The d contribution to a chemisorption bond: two levels, one overlap

When a filled adsorbate level meets a partly filled d level, two effects compete. Mixing pushes the levels apart, and the overlap of the two orbitals raises both of them. This guide derives the energy balance. At each "Stop and predict", cover the lines below it and write down your answer first.

1. Premises and conventions

The adsorbate contributes one real, normalised orbital a, and the metal contributes one real, normalised d orbital d. An effective one-electron Hamiltonian H acts on them:

⟨a|H|a⟩ = εa,  ⟨d|H|d⟩ = εd,  ⟨a|H|d⟩ = h,  ⟨a|d⟩ = S.

The premises are these.

(a) The adsorbate level lies below the d level. Write Δ = εd − εa > 0 for the separation and m = (εa + εd)/2 for the midpoint.

(b) The adsorbate level holds two electrons. The d level holds 2f electrons, with 0 ≤ f ≤ 1. After coupling, the lower level holds two electrons and the upper level 2f, so the electron number is conserved.

(c) The values εa and εd are the same before and after a and d are coupled. Effects of the metal s and p electrons are counted separately from E_d.

(d) E_d is the change in the sum of occupied one-electron energies. Negative E_d means attraction.

(e) The coupling is measured from the midpoint of the two levels:

V = h − mS.

(f) Overlap and coupling are proportional and have opposite signs:

S = −αV, with α > 0 and α|V| < 1.

Hence |S| = α|V|, and α has the dimension of an inverse energy.

Stop and predict: if every energy is shifted by a constant c, what happens to h, and what happens to V?

The shift replaces H by H + c. Then h becomes h + cS, because the orbitals overlap, and m becomes m + c. The new coupling is

(h + cS) − (m + c)S = h − mS = V.

So h depends on the zero of energy and V does not. This is the reason for convention (e). Premise (f) is also independent of the sign chosen for an orbital: replacing a by −a reverses both S and V and leaves α unchanged.

2. The equation for the coupled levels

Write a coupled state as ψ = A a + D d, with coefficients A and D. Within the space spanned by the two orbitals, ψ is a solution with energy E if (H − E)ψ has no component along a or d. Projecting on a and then on d gives

(εa − E)A + (h − ES)D = 0,
(h − ES)A + (εd − E)D = 0.

Measure the energy from the midpoint, E = m + x. Then

εa − E = −Δ/2 − x,
εd − E = Δ/2 − x,
h − ES = (V + mS) − (m + x)S = V − xS.

A solution with A and D not both zero requires a vanishing determinant:

(−Δ/2 − x)(Δ/2 − x) − (V − xS)² = 0.

The first product is x² − Δ²/4. Expanding the square and collecting powers of x gives

(1 − S²)x² + 2VSx − (V² + Δ²/4) = 0.   (1)

Stop and predict: with S = 0 the roots are symmetric about x = 0. Which term of (1) destroys that symmetry, and in which direction do the levels move?

The linear term does. The sum of the roots of (1) is −2VS/(1 − S²). Since VS = −αV² is negative, this sum is positive, so the average of the two levels moves up.

A quarter of the discriminant of (1) is

V²S² + (1 − S²)(V² + Δ²/4) = V² + (1 − S²)Δ²/4.

Define R as its positive square root and insert S = −αV:

R = √[V² + (1 − α²V²)Δ²/4],

x± = (αV² ± R)/(1 − α²V²).   (2)

As V goes to zero at fixed α and Δ, x₋ goes to −Δ/2 and x₊ goes to +Δ/2. The lower coupled level therefore grows out of the adsorbate level, and the upper one out of the d level.

3. Where the upward shift comes from

The common term αV²/(1 − α²V²) in (2) can be traced to orthogonalisation. Build two new orbitals that treat a and d alike:

a′ = p a − q d,
d′ = p d − q a,

with p + q = 1/√(1 − S) and p − q = 1/√(1 + S).

Half the sum and half the difference of the squares of these two conditions give

p² + q² = 1/(1 − S²),
2pq = S/(1 − S²),

and their product gives

p² − q² = 1/√(1 − S²).

The new orbitals are normalised and orthogonal:

⟨a′|a′⟩ = ⟨d′|d′⟩ = p² + q² − 2pqS = 1,
⟨a′|d′⟩ = (p² + q²)S − 2pq = 0.

Now evaluate H − m in this basis. In the old basis its diagonal elements are −Δ/2 and Δ/2, and its off-diagonal element is V.

Stop and predict: will orthogonalisation raise one diagonal element and lower the other by the same amount, or will it also produce a shift common to both?

For a′ the diagonal element is

−(p² − q²)Δ/2 − 2pqV = −Δ/[2√(1 − S²)] − VS/(1 − S²).

For d′ it is

+(p² − q²)Δ/2 − 2pqV = +Δ/[2√(1 − S²)] − VS/(1 − S²).

In the off-diagonal element the two terms with Δ cancel, which leaves

(p² + q²)V = V/(1 − S²).

Orthogonalisation thus does two things to the diagonal elements. It widens their separation, and it raises both by the same amount

−VS/(1 − S²) = αV²/(1 − α²V²).

This common rise is the orthogonalisation cost per electron. To order V² it equals αV².

4. Filling the levels

Before coupling, the two levels lie at −Δ/2 and +Δ/2 from the midpoint. By premises (b) and (d),

E_d = 2(x₋ + Δ/2) + 2f(x₊ − Δ/2).

Stop and predict: the common rise is paid by every electron. What factor will multiply it?

There are 2 + 2f electrons, so the factor is 2(1 + f). The splitting term R enters with −2 from the lower level and +2f from the upper one, hence with −2(1 − f). Inserting (2) gives

E_d = 2(1 + f) αV²/(1 − α²V²) − 2(1 − f)[R/(1 − α²V²) − Δ/2].   (3)

Equation (3) follows from the premises without any expansion.

5. The leading contribution

Expand (3) for weak coupling, keeping terms up to V² at fixed α and Δ. First take Δ/2 out of the root:

R = (Δ/2)√(1 + 4V²/Δ² − α²V²).

With √(1 + u) = 1 + u/2 + … this becomes

R = Δ/2 + V²/Δ − α²V²Δ/4 + …

The denominator contributes 1/(1 − α²V²) = 1 + α²V² + …, which multiplies the leading Δ/2 and adds α²V²Δ/2. Therefore

R/(1 − α²V²) = Δ/2 + V²/Δ + α²V²Δ/4 + …

To order V², equation (3) is then

E_d = −2(1 − f)V²[1/Δ + α²Δ/4] + 2(1 + f)αV².   (4)

Stop and predict: which term of (4) goes if terms up to first order in α are kept?

The term with α²Δ/4 goes. Relative to 1/Δ it has the size (αΔ/2)², so dropping it requires (αΔ/2)² ≪ 1. What remains is the result:

E_d = −2(1 − f)V²/(εd − εa) + 2(1 + f)αV².   (5)

It holds under premises (a) to (f), to second order in V and first order in α. The first term is the hybridisation gain, and the second is the orthogonalisation cost.

6. Reading the result

Stop and predict: what is left of E_d when the d level is full?

Set f = 1. The lower level gains V²/Δ per electron from hybridisation and the upper level loses the same amount. With two electrons in each, gain and loss cancel, and (5) gives

E_d = 4αV² > 0.

The sign does not depend on the expansion. At f = 1 the bracket in (3) drops out and

E_d = 4αV²/(1 − α²V²),

which is positive for every nonzero V allowed by premise (f). A full d level is purely repulsive in this model.

For partial filling, differentiate (5) with respect to f:

dE_d/df = 2V²/Δ + 2αV² > 0.

Each electron added to the upper level makes the d contribution less attractive, for two reasons: it occupies a level pushed up by hybridisation, and it pays the orthogonalisation cost.

Stop and predict: at which filling does attraction turn into repulsion?

Setting (5) to zero gives 1 − f = (1 + f)αΔ, so the crossover filling is

f* = (1 − αΔ)/(1 + αΔ).   (6)

For αΔ < 1 this lies between 0 and 1. Below f* the contribution (5) is attractive, and above f* it is repulsive.

7. Numerical illustration: H on Pt(111)

Represent the hydrogen-derived state by one filled level and the platinum d states by one level. The following parameters are assumed for this model. Level energies are counted from the Fermi level.

Adsorbate level: εa = −7 eV
d level: εd = −2.5 eV
Filling of the d level: f = 0.9
Coupling: V = −1 eV
Overlap parameter: α = 0.05 eV⁻¹

They give Δ = 4.50 eV and S = 0.0500.

Stop and predict: the filling is close to one. Which term of (5) will win?

Hybridisation gain: −2(1 − f)V²/Δ = −0.0444 eV
Orthogonalisation cost: 2(1 + f)αV² = 0.190 eV
Sum: E_d = 0.146 eV

The cost wins, and the d contribution of this model is repulsive. Equation (6) agrees: the crossover filling is f* = 0.633, below the assumed f.

E_d from (5) and its two terms are plotted against the filling f, with εa = −7 eV, εd = −2.5 eV, V = −1 eV and α = 0.05 eV⁻¹ held fixed. As f rises, the hybridisation gain shrinks to zero while the orthogonalisation cost grows, and their sum changes from attraction to repulsion at f* = 0.633.

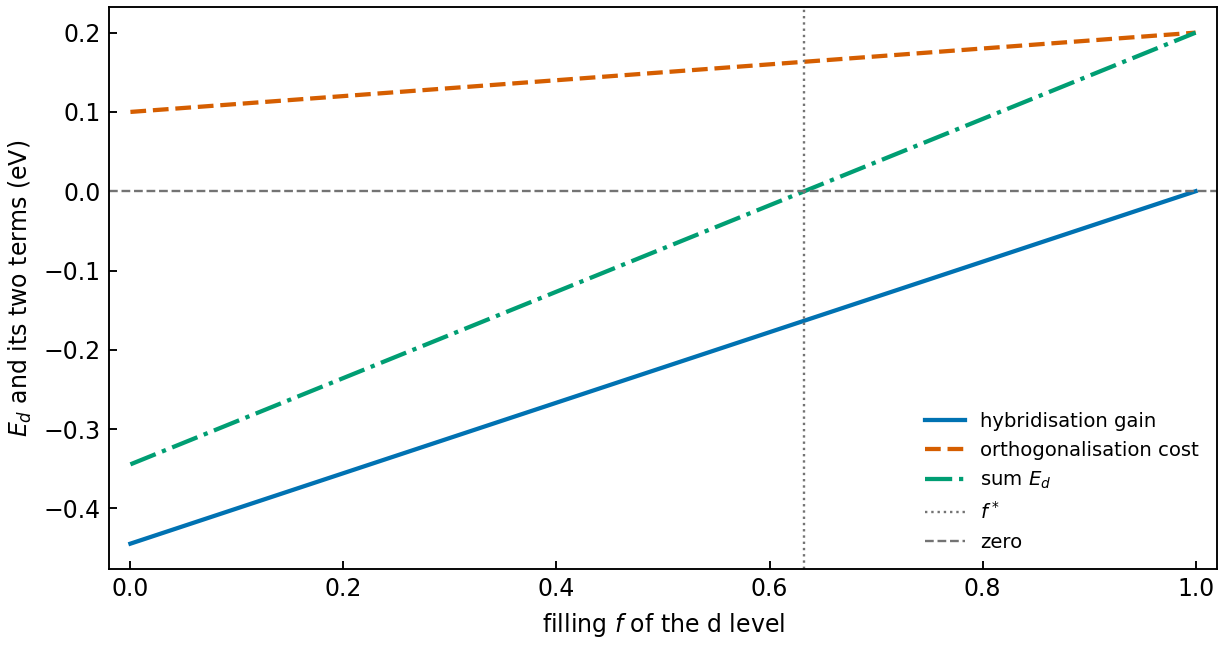

The unexpanded formula (3) gives 0.147 eV. The leading result differs from it by 1.2 per cent.

The work function of Pt(111) lets us test the independence from the energy zero. Its compiled value is 5.91 eV (Tran 2019). Counted from the vacuum level outside the surface, both model levels lie lower by this amount:

εa = −12.9 eV,  εd = −8.41 eV.

The matrix element h = V + mS changes from −1.24 eV with the Fermi level as zero to −1.53 eV with the vacuum level as zero. V and Δ keep their values. Solving the two-level problem with the vacuum-referenced numbers gives E_d = 0.147 eV, the same as equation (3) gives with the Fermi level as zero.